Dear colleague,

The gas temperature during pump-down of your nitrogen load lock rests on a constant heat conductance H between gas and walls. Dropping that assumption leaves the gas slightly colder.

Where it enters

Take a well-mixed ideal gas with constant molar heat capacities cv and cp, γ = cp/cv, in a volume V with walls at Tw. The pump removes gas at constant volumetric speed S, and the kinetic energy of the outflow is neglected. With n moles present,

dn/dt = −Sn/V
d(n cv T)/dt = −(Sn/V) cp T + H(Tw − T).

Put s = exp(St/V), so n = n₀/s, and θ = T/Tw. Then

dθ/ds + [(γ−1)/s + b]θ = b,  b = HV/(S n₀ cv).

If H is constant and θ(1) = 1,

θ₀ = s^(1−γ) e^(−bs) [e^b + b ∫₁ˢ u^(γ−1) e^(bu) du].

The assumption enters in the integration: a constant b gives the factor e^(bs) in the integrating factor s^(γ−1) e^(bs).

The correction

Let heat cross a gas film of fixed thickness δ, area A and conductivity k, with k independent of density and temperature and no heat stored in the film. In series with it lies the exchange by molecular impacts at the wall. I take its conductance per area as h₀/s, proportional to density, with its temperature dependence neglected. Adding the resistances gives

H = H₀/(1 + κs),  H₀ = kA/δ,  κ = ζ₀/δ,

where ζ₀ = k/h₀ is the temperature-jump length at s = 1. From here on b contains H₀. The deficit D = 1 − θ obeys

dD/ds + [(γ−1)/s + b/(1+κs)]D = (γ−1)/s,  D(1) = 0,

with solution

D = (γ−1) s^(1−γ) ∫₁ˢ u^(γ−2) [(1+κu)/(1+κs)]^(b/κ) du.

For κs ≪ 1 the bracket with its exponent becomes e^(−b(s−u)) [1 + bκ(s²−u²)/2]. The first term gives D₀ = 1 − θ₀, the second the correction:

D₁ = ½κb(γ−1) s^(1−γ) ∫₁ˢ u^(γ−2) (s²−u²) e^(−b(s−u)) du.

When bs ≫ 1, the region s−u ~ 1/b dominates, so D₀ → (γ−1)/(bs) and D₁ → κ(γ−1)/b. Their ratio is κs: the correction levels off while the original deficit fades.

Size in the load lock

I treat nitrogen as a classical rigid diatomic gas, cv = 5R/2 and γ = 7/5. The conditions are V = 8000 cm³, S = 4000 cm³/s, A = 0.4 m², Tw = 295 K and initial pressure p₀ = 100 kPa. Assumed model parameters are k = 0.026 W/(m K), δ = 5 mm and ζ₀ = 0.1 µm. They give b = 0.614 and κ = 2.00 × 10⁻⁵.

s = 10: TwD₀ = 21.8 K, TwD₁ = 4.08 mK
s = 100: TwD₀ = 1.94 K, TwD₁ = 3.86 mK
s = 1000: TwD₀ = 0.192 K, TwD₁ = 3.85 mK

At each of these three points the extra cooling is below 10 mK. The late-time forms of D₀ and D₁ become equal at s = 1/κ, where p₀/s = 2 Pa; the expansion requires s well below that.

If the series-resistance model is kept beyond the expansion, setting u = sx and letting s → ∞ gives

D → (γ−1)κ/[b + (γ−1)κ],

a lasting deficit of 3.85 mK in this model. Constant H instead returns the gas to Tw.

Constant H is compared with the full series-resistance model through the deficits TwD₀ and TwD as functions of s, with b = 0.614 and κ = 2.00 × 10⁻⁵ held fixed. The two curves run together at first and have clearly parted by s = 1/κ. Beyond it D₀ keeps falling, while D levels off towards the lasting deficit.

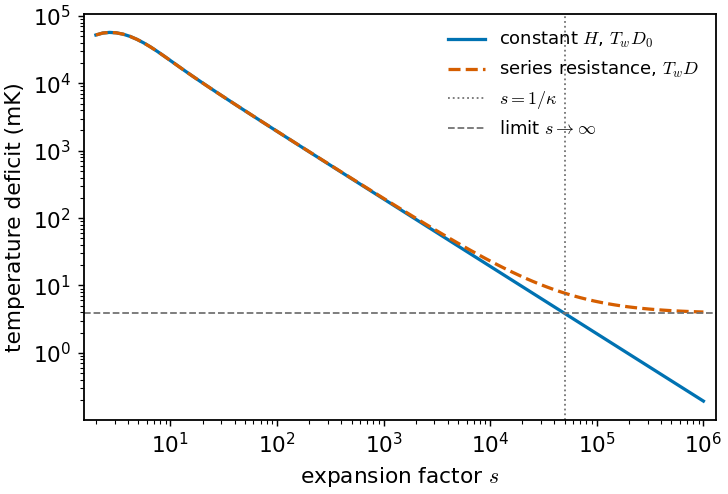

